EUV standing wave above a weakly reflecting underlayer

A wave reflected at the bottom of a resist film interferes with the incoming wave and modulates the deposited energy in depth. For an underlayer of reflectance R, the relative amplitude of this modulation at the bottom of the film is 2√R/(1 + R), which tends to 2√R for small R. The derivation starts from Maxwell's equations in a uniform film and ends with a model polymer resist on a model bare silicon substrate.

1. Premises and conventions

(a) A monochromatic plane wave of vacuum wavelength λ falls at normal incidence on a laterally uniform film of thickness T. The depth z is counted downward from the top surface, so the film fills 0 < z < T.

(b) Fields vary in time as exp(−iωt), with ω = ck and k = 2π/λ. The electric field is the real part of E(z) exp(−iωt) and points along x.

(c) The film is linear, isotropic, nonmagnetic and homogeneous, with complex refractive index N₁ = n + iκ, where n > 0 and κ > 0. With the chosen time factor, a positive κ means absorption.

(d) The underlayer is nonmagnetic, has the complex index N₂, begins abruptly at z = T and is so thick that no wave returns from its far side.

(e) Reflection at the top surface is neglected: a wave that reaches z = 0 from below leaves the film completely.

(f) The underlayer reflects weakly. The derivation uses 0 < R < 1, and the final approximation uses R ≪ 1.

2. The two waves in the film

In the film, Maxwell's equations reduce to

E″ + k²N₁²E = 0,   (1)

where a prime denotes d/dz. The general solution is a downward wave and an upward wave:

E(z) = A exp(ikN₁z) + B exp(−ikN₁z).   (2)

In the underlayer, premise (d) leaves the downward wave C exp[ikN₂(z − T)].

At z = T the tangential electric and magnetic fields are continuous. Faraday's law gives the magnetic field along y as H = E′/(iωμ₀). Since both media are nonmagnetic, continuity of H is continuity of E′. Write a = A exp(ikN₁T) and b = B exp(−ikN₁T) for the two film waves at the interface. The conditions are then

a + b = C,
N₁(a − b) = N₂C.   (3)

Inserting the first line into the second gives N₁(a − b) = N₂(a + b), hence (N₁ − N₂)a = (N₁ + N₂)b. The amplitude reflection coefficient is therefore

r = b/a = (N₁ − N₂)/(N₁ + N₂).   (4)

From b = ra follows B = rA exp(2ikN₁T), and the field in the film becomes

E(z) = A {exp(ikN₁z) + r exp[ikN₁(T + d)]},   d = T − z.   (5)

The second term has travelled the optical path down to the interface and back up to z, a geometric length T + d, where d is the height above the interface.

Premise (e) determines A. Let E₀ be the incident amplitude at the top surface, t the amplitude transmission coefficient into the film, and ρ the reflection coefficient for a wave arriving at the top from inside. The downward amplitude at z = 0 then satisfies A = tE₀ + ρB, so that

A = tE₀/[1 − ρr exp(2ikN₁T)].   (6)

With ρ = 0 this is A = tE₀, which does not depend on T. A nonzero ρ would change the common factor A and leave the dependence on z in the braces of (5) as it is.

3. Relative intensity

Define the relative intensity as I(z) = |E(z)|²/|A|². The reference is thus the downward wave just below the top surface. Write

r = √R exp(iφ),   R = |r|²,   α = 2kκ = 4πκ/λ.   (7)

Here R is the ratio of the squared electric amplitudes of the upward and downward waves at the interface, on the film side.

The squared modulus of the sum in (5) has three parts. The downward wave contributes

|exp(ikN₁z)|² = exp(−2kκz) = exp(−αz).

The upward wave contributes

|r exp[ikN₁(T + d)]|² = R exp[−α(T + d)].

The cross term is twice the real part of the upward wave times the complex conjugate of the downward wave. The modulus of this product is

√R exp[−kκ(T + d)] exp(−kκz) = √R exp(−2kκT) = √R exp(−αT),

and its phase is

φ + kn(T + d) − knz = φ + 2kn(T − z).

Adding the three parts gives

I(z) = exp(−αz) + R exp[−α(T + d)] + 2√R exp(−αT) cos[4πn(T − z)/λ + φ].   (8)

The sign of φ belongs to the time factor exp(−iωt). With exp(+iωt) all complex amplitudes are replaced by their conjugates, the reflection phase becomes φ′ = −φ, and the cosine reads cos[4πn(T − z)/λ − φ′]. The intensity is the same in both conventions.

4. From intensity to deposited energy

The time-averaged energy flux in the downward direction is

S = ½ Re(EH*) = Im(E*E′)/(2ωμ₀).   (9)

Differentiate and use (1):

S′ = Im(|E′|² + E*E″)/(2ωμ₀) = −k² Im(N₁²)|E|²/(2ωμ₀).

The term |E′|² is real and drops out. With Im(N₁²) = 2nκ and k²/(ωμ₀) = ωε₀, the power absorbed per volume is

p(z) = −S′ = ωε₀nκ|E|².   (10)

The downward wave alone would carry the flux F₀ = ½nε₀c|A|² at z = 0. Since αF₀ = (2ωκ/c)(½nε₀c|A|²) = ωε₀nκ|A|², equation (10) becomes

p(z) = αF₀I(z).   (11)

The deposited energy density therefore has the same depth profile as I(z), including the interference term.

Integrating (11) over the film, with d = T − z in the interference term and α/(2kn) = κ/n, gives the absorbed power per area P:

P/F₀ = 1 − exp(−αT) + R[exp(−αT) − exp(−2αT)] + 2√R (κ/n) exp(−αT)[sin(2knT + φ) − sin φ].   (12)

The bracket with the sines has modulus at most two. The interference contribution to the total is thus bounded by 4√R(κ/n) exp(−αT), whereas the local interference term in (8) has the amplitude 2√R exp(−αT).

5. Ripple amplitude

In terms of the height d = T − z above the interface, exp(−αz) = exp(−αT) exp(αd) and exp[−α(T + d)] = exp(−αT) exp(−αd), so (8) takes the form

I = exp(−αT) {exp(αd) + R exp(−αd) + 2√R cos(2knd + φ)}.   (13)

The first two terms form the smooth part of the profile. The third oscillates with the period

Λ = π/(kn) = λ/(2n)   (14)

and has the same absolute amplitude 2√R exp(−αT) at every depth. The reason is that the downward and upward attenuation factors multiply to a constant.

Define the relative ripple amplitude V as the amplitude of the oscillating term divided by the smooth part at the same height:

V(d) = 2√R/[exp(αd) + R exp(−αd)] = 1/cosh[αd + ½ ln(1/R)].   (15)

The second form follows by writing the hyperbolic cosine as half the sum of exp(αd)/√R and √R exp(−αd). For 0 < R < 1 its argument is positive and grows with d, so V is largest at the interface and falls toward the top surface.

At the interface d = 0, and

V(0) = 2√R/(1 + R).   (16)

The ratio of 2√R to this value is 1 + R. Hence

V(0) ≈ 2√R for R ≪ 1,   (17)

and the approximation overestimates V(0) by the relative amount R.

V is an amplitude, measured from the smooth part to a crest. With the smooth part held fixed, the full swing from trough to crest, relative to the smooth part, is twice V, about 4√R at the bottom. The intensity at the interface itself depends on the reflection phase:

I(T) = exp(−αT)(1 + R + 2√R cos φ) = exp(−αT)|1 + r|².   (18)

Its relative deviation from the smooth part is V(0) cos φ. The interface lies at a crest of the cosine for φ = 0 and at a trough for φ = π. Apart from the attenuation factor exp(−αT), I(T) does not depend on the film thickness.

6. When the ripple produces a local maximum

Differentiate (13) with respect to d and use α = 2kκ:

dI/dd = 2k exp(−αT) {κ[exp(αd) − R exp(−αd)] − 2n√R sin(2knd + φ)}.   (19)

The first term in the braces is the slope due to attenuation, and the second is the slope of the ripple. Define

q(d) = κ[exp(αd) − R exp(−αd)]/(2n√R).   (20)

This function increases with d. If q(T) < 1, it stays below 1 in the whole film. The derivative (19) is then negative where the sine equals 1 and positive where the sine equals −1. A film thicker than one period Λ contains both kinds of point, so its depth profile is not monotonic. Stationary points satisfy sin(2knd + φ) = q(d), which displaces them from the crests and troughs of the cosine.

7. Illustration: model polymer resist on bare silicon

Take λ = 13.5 nm and T = 40 nm. The resist is a model polymer film with assumed n = 0.975 and κ = 0.005. The substrate is a model of bare silicon, with no layer between it and the film, and with assumed real and imaginary index parts 1.0 and 0.002. The results below belong to this model.

Attenuation. Equation (7) gives an absorption length 1/α = 215 nm and αT = 0.186.

Reflection. Equation (4) gives

Re r = −0.0127,   Im r = 0.00156,
R = 1.63 × 10⁻⁴,   √R = 0.0127,   φ = 173°.

Ripple. The period (14) is Λ = 6.92 nm. The relative amplitude at the bottom, from (16), is

V(0) = 2.55 %,

and the approximation 2√R gives 2.55 %. The two differ by the relative amount R. At the top surface (15) gives V(T) = 2.12 %. The amplitude at the bottom is 157 times the reflectance R, because interference responds to the reflected amplitude √R, while R measures its square.

Depth profile. Equation (18) gives I(T) = 0.809 at the interface. Equation (20) gives q(T) = 0.242, which is below 1, and the film is thicker than Λ, so the profile is not monotonic. A root of (19) places a local maximum of the deposited energy density at d = 3.82 nm above the interface, where I = 0.866. The energy density there is 1.070 times its value at the interface. Attenuation alone would give the ratio exp(αd) = 1.018 over the same distance.

Equation (8), the sum of the two waves and their interference term, is plotted against depth for λ = 13.5 nm, T = 40 nm and the assumed indices of film and substrate, together with the attenuation exp(−αz) of the downward wave alone. The ripple runs through the whole film with constant absolute amplitude around the falling curve. Below the marked maximum the intensity drops and ends under the attenuation curve at the interface.

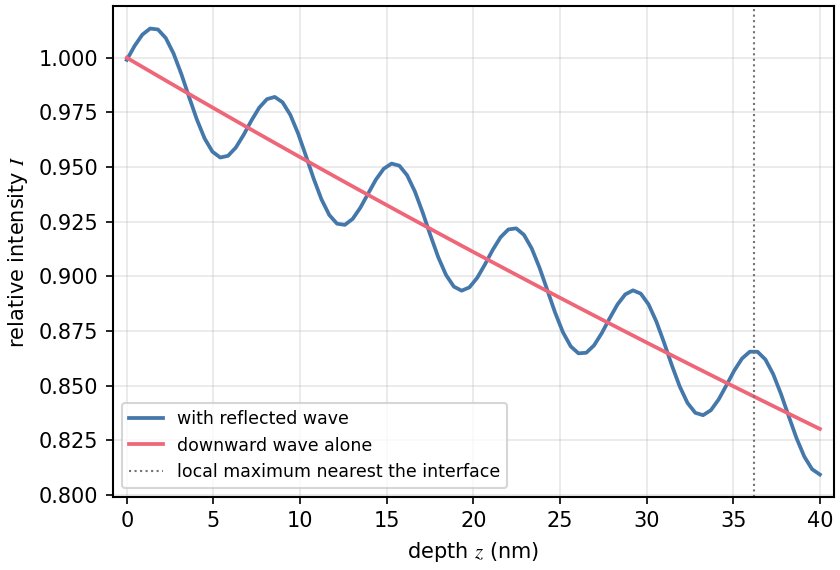

Total absorption. Equation (12) gives P/F₀ = 0.16998, compared with 1 − exp(−αT) = 0.16987 for the same film without a reflected wave. In this model the reflected wave thus modulates the local energy density at the bottom with an amplitude of 2.55 %, while it changes the total absorbed power by 0.069 %.